# The bottleneck in Ostwald ripening: encounters and the slow approach to LSW

## 1. The model and its variables

A model crystal of Czochralski silicon holds spherical oxide precipitates that fill a volume fraction $\phi=$ 10⁻⁶. They exchange material by diffusion through the matrix, and their total volume is constant. A precipitate of radius $R$ obeys

$$R^2\frac{dR}{dt}=\beta\left(\frac{R}{R^*}-1\right),$$

where $\beta>0$ is constant and $R^*(t)$ is the critical radius, taken to grow without limit. Precipitates with $R>R^*$ grow, and those with $R<R^*$ shrink until they vanish.

Use the scaled size $u=R/R^*$ and the logarithmic time $\tau=3\ln(R^*/R^*_0)$, where $R^*_0$ is the critical radius at the start. Then $R^{*3}=R_0^{*3}e^{\tau}$. Define

$$\nu=\frac{3\beta}{dR^{*3}/dt}.$$

Since $dR^3/dt=3\beta(u-1)$ and $R^3=u^3R^{*3}$,

$$3u^2\frac{du}{d\tau}=\nu(u-1)-u^3. \qquad (1)$$

**Pause and predict.** For which $\nu$ does the right side touch zero at one positive $u$ without crossing it?

The function and its slope must vanish together: $\nu(u-1)=u^3$ and $\nu=3u^2$. This gives $u=3/2$ and $\nu=27/4$, the value of the Lifshitz–Slyozov–Wagner (LSW) theory. The factorisation is

$$u^3-\tfrac{27}{4}(u-1)=\left(u-\tfrac32\right)^2(u+3).$$

Now write $\nu=\frac{27}{4}(1-\epsilon^2)$ and $u=\frac32+x$. Equation (1) becomes

$$3u^2\frac{dx}{d\tau}=-x^2(u+3)-\tfrac{27}{4}\epsilon^2(u-1).$$

At $u=3/2$ the factors are $3u^2=27/4$, $u+3=9/2$ and $u-1=1/2$. To lowest order in $x$ and $\epsilon^2$,

$$\frac{dx}{d\tau}=-\frac23x^2-\frac{\epsilon^2}{2}. \qquad (2)$$

For small positive $\epsilon^2$ a precipitate can pass down through $u=3/2$, but slowly. This is the bottleneck.

**The encounter source.** Let centres be placed at random. For equal radii $R$, the expected number of centres within $2R$ of a given one is $8\phi$. During one unit of $\tau$ the radius scale changes by a fixed factor, so the model takes $\kappa\phi$ mergers per precipitate per unit of $\tau$, with an assumed $\kappa$ independent of $\phi$. Each merger turns two spheres of scaled size $u_a<3/2$ into one sphere of size $u_b=2^{1/3}u_a>3/2$, which conserves volume.

**The two results to derive.**

- With encounters and a stationary distribution of $u$, as $\phi\to0$,

$$\epsilon^2\simeq\frac{3\pi^2}{(\ln\phi)^2}. \qquad (3)$$

- Without a source, as $\tau\to\infty$,

$$\epsilon^2\simeq\frac{3}{4\tau^2}. \qquad (4)$$

## 2. Two outcomes that constant volume forbids

Result (4) needs a premise about the initial sizes. Let the initial spectrum reach to arbitrarily large volumes $V$, and let the number and the total volume of precipitates above $V$ fall faster than every power of $V$. Suppose that $\tau^2\epsilon^2$ tends to a finite limit $c$.

**Forbidden outcome A: some precipitates stay above $u=3/2$ for ever.** Each has a volume of at least $\frac{27}{8}\cdot\frac{4\pi}{3}R^{*3}$, which grows as $e^\tau$. A fixed positive number of them would exceed any constant total volume.

**Forbidden outcome B: every late passage is too quick.** Suppose a precipitate that reaches $u=2$ at a late time $\tau_e$ has vanished by $\lambda\tau_e$, with $\lambda$ fixed. Count from an instant after which $\epsilon^2\ge0$. During the descent from large $u$ to $u=2$, equation (1) gives

$$d\ln R^3=\frac{3\nu(u-1)}{u\,[u^3-\nu(u-1)]}\,|du|.$$

Its integral from 2 to infinity converges, so $R^3$ grows by at most a fixed factor on the way. A survivor at $\tau$ with $u<2$ therefore started with a volume above a constant times $e^{\tau/\lambda}$. The number of such precipitates falls faster than every power of $e^{\tau/\lambda}$, and hence faster than $e^{-\tau}$. Each has a volume of at most a constant times $e^\tau$, so their total volume tends to zero. The survivors with $u\ge2$ come from an ever more distant part of the initial tail, and their total volume tends to zero too. This contradicts constant volume.

Each route below must find which values of $c$ lead to A and which to B.

## 3. Route one: follow precipitates in time

### How long does the passage take?

**Pause and predict.** If $\epsilon$ is halved, does the passage time double or quadruple?

Integrate (2) from large positive $x$ to large negative $x$:

$$T=\int_{-\infty}^{\infty}\frac{dx}{\frac23x^2+\frac12\epsilon^2}
=\frac{\pi}{\sqrt{\frac23\cdot\frac12\epsilon^2}}=\frac{\pi\sqrt3}{\epsilon}.$$

It doubles. The width of the slow region scales as $\epsilon$ and the speed there as $\epsilon^2$, so their quotient scales as $1/\epsilon$.

The actual life of a merged precipitate runs from $u_b$ to zero. Outside a fixed window $|x|<\delta$ the time spent is bounded as $\epsilon\to0$. Inside the window, the coefficients of (2) differ from those of (1) by relative amounts of order $\delta$. Letting $\epsilon\to0$ first and $\delta\to0$ afterwards shows that the lifetime divided by $\pi\sqrt3/\epsilon$ tends to 1.

### Balance births against deaths

Let $N(\tau)$ be the number of precipitates per volume of crystal. The distribution of $u$ is stationary and the total volume is constant, so $N R^{*3}$ is constant and

$$N(\tau)\propto e^{-\tau},\qquad \frac{dN}{d\tau}=-N.$$

**Pause and predict.** Births are rarer than deaths by a factor of order $\phi$. How can so few births supply all the deaths?

The answer is delay. Precipitates dying now were born a lifetime $T_b$ ago, when the population was larger by $e^{T_b}$. Their birth rate was

$$\kappa\phi\,N(\tau-T_b)=\kappa\phi\,e^{T_b}N(\tau).$$

Some never reach $u=0$, because they are used up as parents in mergers. A parent of size $u_a$ would have lived for a further time $T_a$, which stays bounded as $\epsilon\to0$ because $u_a<3/2$. Two parents are lost in each merger, so the rate of vanishing is $\kappa\phi(e^{T_b}-2e^{T_a})N$.

The net change of number gives the same rate another way. Each merger lowers the number by one, so vanishing accounts for $(1-\kappa\phi)N$ per unit of $\tau$. Hence

$$\kappa\phi\left(e^{T_b}-2e^{T_a}\right)=1-\kappa\phi. \qquad (5)$$

The newborns must pass the bottleneck, which requires $\epsilon^2>0$. As $\phi\to0$, equation (5) forces $T_b\to\infty$, hence $\epsilon\to0$, and

$$T_b=\ln\frac1\phi-\ln\kappa+o(1).$$

The constant $\ln\kappa$ drops out in the ratio to $\ln(1/\phi)$. With $T_b\simeq\pi\sqrt3/\epsilon$,

$$\frac{\pi\sqrt3}{\epsilon}\simeq|\ln\phi|,$$

and squaring gives (3).

### Remove the source

With no births, $\epsilon$ cannot settle at a positive constant under the premises of Section 2: the passage would take a bounded time, which is outcome B. Try $\epsilon^2=c/\tau^2$ and put $z=\tau x$. From (2),

$$\frac{dz}{d\ln\tau}=z-\frac23z^2-\frac c2. \qquad (6)$$

**Pause and predict.** The right side is a downward parabola in $z$. What changes when its top sinks below zero?

The top lies at $z=3/4$ and has the height $\frac38-\frac c2$.

- If $c<3/4$, there are two rest points, $z_\pm=\frac34\left(1\pm\sqrt{1-4c/3}\right)$. Precipitates above $z_+$ cannot cross it. The initial spectrum supplies some at any starting time, and they stay above $u=3/2$. This is outcome A. (For $c\le0$, compare with a case $0<c'<3/4$, in which the descent is faster.)
- If $c>3/4$, there is no rest point. The whole passage takes

$$\Delta\ln\tau=\int_{-\infty}^{\infty}\frac{dz}{\frac23z^2-z+\frac c2}=\frac{\pi}{\sqrt{c/3-1/4}}.$$

The end time is thus a fixed multiple of the entry time. This is outcome B.

If $\tau^2\epsilon^2$ merely tends to $c$, bound it at late times by constants on the same side of $3/4$. In (2), a larger $\epsilon^2$ gives a faster descent at every $x$, so the comparison carries each conclusion over. The higher-order terms left out of (2) are of order $\tau^{-3}$ where $x$ is of order $1/\tau$, and the margin between $c$ and $3/4$ absorbs them. The remaining possibility is $c=3/4$, which is (4).

## 4. Route two: solve for the spectrum and linearise

This route starts again from (1).

### The stationary spectrum

Let $N(\tau)p(u)\,du$ be the number of precipitates between $u$ and $u+du$, with $\int p\,du=1$. Let $v=du/d\tau<0$, and let $N s(u)$ be the net source due to mergers. Continuity, with $dN/d\tau=-N$, gives

$$-p+\frac{d(vp)}{du}=s. \qquad (7)$$

Introduce the downward flux $g=-vp$ and the function

$$\theta(u)=\int_0^u\frac{du'}{|v(u')|}=\int_0^u\frac{3u'^2\,du'}{u'^3-\nu u'+\nu}.$$

Since $p=g\,\theta'$, equation (7) becomes $(e^{\theta}g)'=-s\,e^{\theta}$. There are no precipitates above the largest merged size, so

$$g(0)=\int s\,e^{\theta}du.$$

Integrating (7) itself gives $1=g(0)-\int s\,du$. Together,

$$\int s(u)\left[e^{\theta(u)}-1\right]du=1. \qquad (8)$$

**Pause and predict.** What does (8) say if $s=0$?

It says $0=1$: a stationary spectrum with a finite largest size and $\epsilon^2>0$ needs a source. For the mergers of Section 1, $s$ has weight $+\kappa\phi$ at $u_b$ and $-2\kappa\phi$ at $u_a$, so

$$\kappa\phi\left[e^{\theta(u_b)}-2e^{\theta(u_a)}+1\right]=1. \qquad (9)$$

A check on the bookkeeping follows from multiplying (7) by $u^3$ and integrating. The boundary terms vanish, and (1) turns the left side into $-\nu\int(u-1)p\,du$. The right side is zero because mergers conserve volume. Hence the mean of $u$ is 1.

### Factor the cubic

The cubic $u^3-\nu u+\nu$ has no $u^2$ term, so its roots sum to zero. For $\epsilon^2>0$ they can be written $-2m$ and $m\pm iw$. Matching coefficients gives

$$w^2=\frac{m^2(3-2m)}{1+2m},\qquad \nu=\frac{8m^3}{1+2m}.$$

**Pause and predict.** Which root makes $\theta(u_b)$ diverge as $\epsilon\to0$?

The complex pair does, because it closes in on the real axis at $u=3/2$. Partial fractions give

$$\frac{3u^2}{u^3-\nu u+\nu}=\frac{A}{u+2m}+\frac{B(u-m)+C}{(u-m)^2+w^2},$$

$$A=\frac{12m^2}{9m^2+w^2},\quad B=\frac{3(5m^2+w^2)}{9m^2+w^2},\quad C=\frac{3m\nu}{9m^2+w^2}.$$

Integration from zero yields

$$\theta(u)=A\ln\frac{u+2m}{2m}+\frac B2\ln\frac{(u-m)^2+w^2}{m^2+w^2}+\frac Cw\left[\arctan\frac{u-m}{w}+\arctan\frac mw\right].$$

Set $m=\frac32-\eta$ with small $\eta$. To first order $w^2=\frac98\eta$ and $\epsilon^2=\frac32\eta$, so $w=\frac{\sqrt3}{2}\epsilon$. Also $C\to3/2$. At the fixed size $u_b>3/2$ the logarithms stay bounded and the bracket tends to $\pi$. Therefore

$$\theta(u_b)=\frac{\pi\sqrt3}{\epsilon}+O(1).$$

At $u_a<3/2$, $\theta$ stays bounded. Taking the logarithm of (9) gives

$$\frac{\pi\sqrt3}{\epsilon}=|\ln\phi|+O(1),$$

which is (3) again. This route also shows that the correction to $|\ln\phi|$ is a bounded number.

### The source-free case as a linear equation

Substitute $x=\frac32\,y'/y$ into (2), with primes for derivatives in $\tau$. The squares of $y'$ cancel, which leaves

$$y''+\frac{\epsilon^2}{3}\,y=0. \qquad (10)$$

**Pause and predict.** What does a zero of $y$ mean for a precipitate?

Just after a zero, $x$ is large and positive; just before the next one, $x$ is large and negative. Two successive zeros therefore enclose one full passage. For $\epsilon^2=c/\tau^2$, the trial form $y=\tau^q$ requires

$$q(q-1)+\frac c3=0,\qquad q_\pm=\frac12\pm\sqrt{\frac14-\frac c3}.$$

- If $c>3/4$, the exponents are complex. With $\sigma=\sqrt{c/3-1/4}$ the solutions are $y\propto\sqrt\tau\cos(\sigma\ln\tau+\text{const})$. Successive zeros stand in the fixed ratio $e^{\pi/\sigma}$, which is outcome B.
- If $0<c<3/4$, the exponents are real, and $y=\tau^{q_+}$ describes a path $x=3q_+/(2\tau)>0$ without end. Paths of a first-order equation do not cross, so every precipitate above this one stays above it. This is outcome A, and it covers $c\le0$ by the comparison made in route one.

The exponents merge at $c=3/4$. The comparison for a mere limit of $\tau^2\epsilon^2$ applies as before, and (4) follows.

## 5. Put in the numbers

For $\phi=$ 10⁻⁶, formula (3) gives $\epsilon^2=$ 0.155.

**Pause and predict.** The bounded correction is added to $|\ln\phi|$, which is 13.8 here. Can it matter?

Solve (9) without approximation for the assumed values $\kappa=$ 1 and $u_a=$ 1.4, so that $u_b=$ 1.76. The two smaller fractions in the table are trial values that test the limit.

| $\phi$ | $\epsilon^2$ from (3) | $\epsilon^2$ from (9) | ratio (9)/(3) |
|---|---|---|---|
| 10⁻⁶ | 0.155 | 0.0664 | 0.428 |
| 10⁻²⁰ | 0.0140 | 0.00987 | 0.707 |
| 10⁻⁶⁰ | 0.00155 | 0.00137 | 0.882 |

At the first fraction the model's $\epsilon^2$ is less than half of the leading-logarithm value. The ratio rises through the table, in line with the limit 1 that was derived.

$\epsilon^2$ is plotted against the volume fraction $\phi$ on logarithmic axes, from (9) and from (3), with $\kappa=$ 1 and $u_a=$ 1.4 held fixed in (9). Formula (3) lies above the solution of (9) over the whole range, and the gap between the curves closes only slowly as $\phi$ falls.

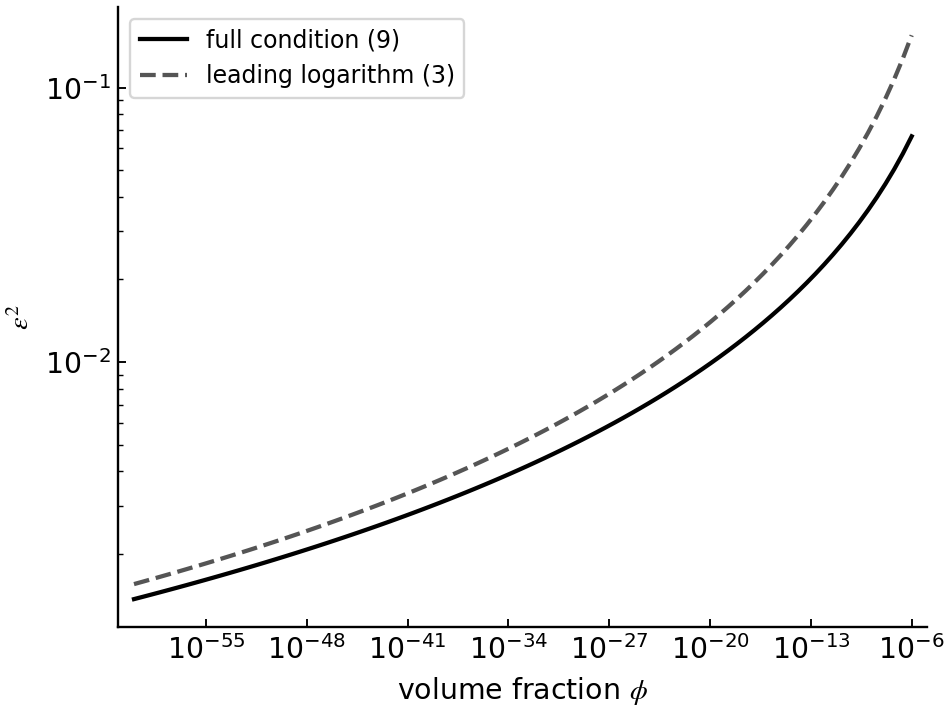

The definition of $\nu$ turns $\epsilon^2$ into a coarsening rate:

$$\frac{dR^{*3}}{dt}=\frac{4\beta}{9}\,\frac{1}{1-\epsilon^2}.$$

Encounters thus raise the rate above the LSW value $4\beta/9$. At the first fraction the factor is 1.07 from (9) and 1.18 from (3).

Equating (3) and (4) gives $\tau=|\ln\phi|/(2\pi)$, here 2.20. 

## 6. What each route assumes

**Both routes** assume growth law (1), constant total precipitate volume and random centres. For (3) they also assume a stationary spectrum, mergers at a rate $\kappa\phi$, and fixed sizes $u_a<3/2<u_b$. For (4) they assume no source, a finite limit of $\tau^2\epsilon^2$, and an initial spectrum that reaches all sizes but falls faster than every power of volume.

**Route one** assumes for (3) that the lifetime is governed by the quadratic law (2) as $\epsilon\to0$, and it balances births against later deaths. For (4) it reads the fate of precipitates from the rest points of (6).

**Route two** assumes for (3) that the spectrum obeys the continuity equation (7), and it keeps the full cubic until the final limit. For (4) it uses (2) again, and it reads the same fate from the zeros of the linear equation (10).